# The scattering exponent from power factor and Seebeck coefficient

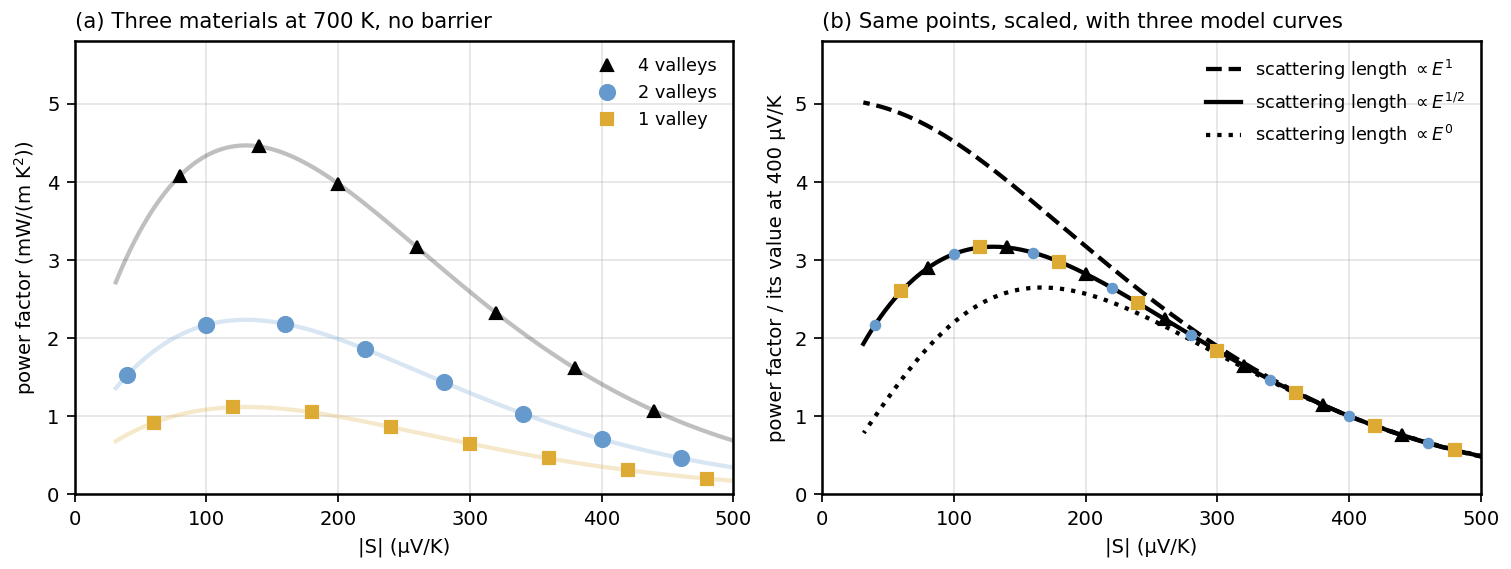

**Setting.** The three model materials are parabolic bands at 700 K that differ only in their number of equivalent valleys. Carriers scatter over a length $\propto E^{r}$, with $E$ measured from the band edge. We want $r$ without knowing the valley number, the mass or the size of that length.

**Claim.** The power factor $P$, plotted against $|S|$ and scaled by its own value at one fixed $|S|$, depends on $r$ alone. Its small-$|S|$ end determines $r$; its large-$|S|$ end does not.

**Proof.** Let $\eta$ be the Fermi level above the band edge in units of $k_BT$, and

$$J_k=\int_0^\infty \frac{u^{1+r}(u-\eta)^k}{4\cosh^2[(u-\eta)/2]}\,du .$$

One power of $u$ comes from the number of modes, the other $r$ from the scattering length. The conductivity is $\sigma=\sigma_0J_0$, and the reduced Seebeck coefficient is $s=|S|/(k_B/q)=J_1/J_0$, with $k_B/q=86.17$ µV/K. Hence

$$P=\sigma_0\,(k_B/q)^2\,s^2J_0 .$$

Valley number, mass and length enter only through $\sigma_0$, which scaling removes. Since $s$ fixes $\eta$ for a given $r$, the first part follows.

*Large $s$.* For a nondegenerate gas, $J_0\to\Gamma(2+r)\,e^{\eta}$ and $s\to 2+r-\eta$, so

$$P\propto s^2e^{-s}.$$

The exponent survives only in the prefactor, and scaling removes that too.

*Small $s$.* For a degenerate gas, the Sommerfeld expansion with $p=1+r$ gives

$$J_0\simeq\eta^{p}\left[1+\frac{\pi^2p(p-1)}{6\eta^2}\right],$$

$$J_1\simeq\frac{\pi^2p}{3}\,\eta^{p-1}\left[1+\frac{7\pi^2(p-1)(p-2)}{30\,\eta^2}\right].$$

Eliminating $\eta$ to this order leaves

$$P\propto s^{\,1-r}e^{-Ks^2},\qquad K=\frac{3r(7-2r)}{10\pi^2(1+r)}.\qquad\blacksquare$$

**Test at the right.** From 400 to 480 µV/K, the nondegenerate law predicts a factor $1.2^2e^{-80/86.17}=0.57$. Compare this with the height of the last yellow square in panel (b). The three model curves have merged there, so even very precise data in this range would say almost nothing about $r$.

**Test at the left.** Take the two leftmost markers in panel (b), the blue circle at 40 µV/K and the yellow square at 60 µV/K. They belong to different materials, but after scaling they may be used as neighbours on one curve. The small-$s$ law predicts for the quotient of their heights:

| $r$ | $P(60)/P(40)$ |
|---|---|
| 0 | 1.50 |
| 1/2 | 1.20 |
| 1 | 0.98 |

Read the two heights and divide. The quotient selects the middle row. An error of 0.05 in each reading, taken in opposite directions, changes the quotient by about 4 % and $r$ by about 0.1, so the neighbouring rows are well excluded.

The limiting power $1-r$ also explains how the model curves approach the left edge. The dotted one heads for the origin almost along a straight line, because both its power is one and its $K$ is zero. The dashed one levels off, because its power is zero: as the Fermi level rises, the gain in $\sigma$ then just balances the loss in $S^2$.

**What the exponent means.** In a parabolic band the velocity grows as $E^{1/2}$. A scattering length with $r=1/2$ therefore corresponds to a relaxation time independent of energy. Acoustic deformation-potential scattering would instead give $r=0$, the dotted curve.

This last step relies on the parabolic band. The shape itself determines only the combined exponent $1+r$ of modes times length; a band whose modes grew as $E^{3/2}$, with an energy-independent scattering length, would produce the same solid curve.

Run time: the run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
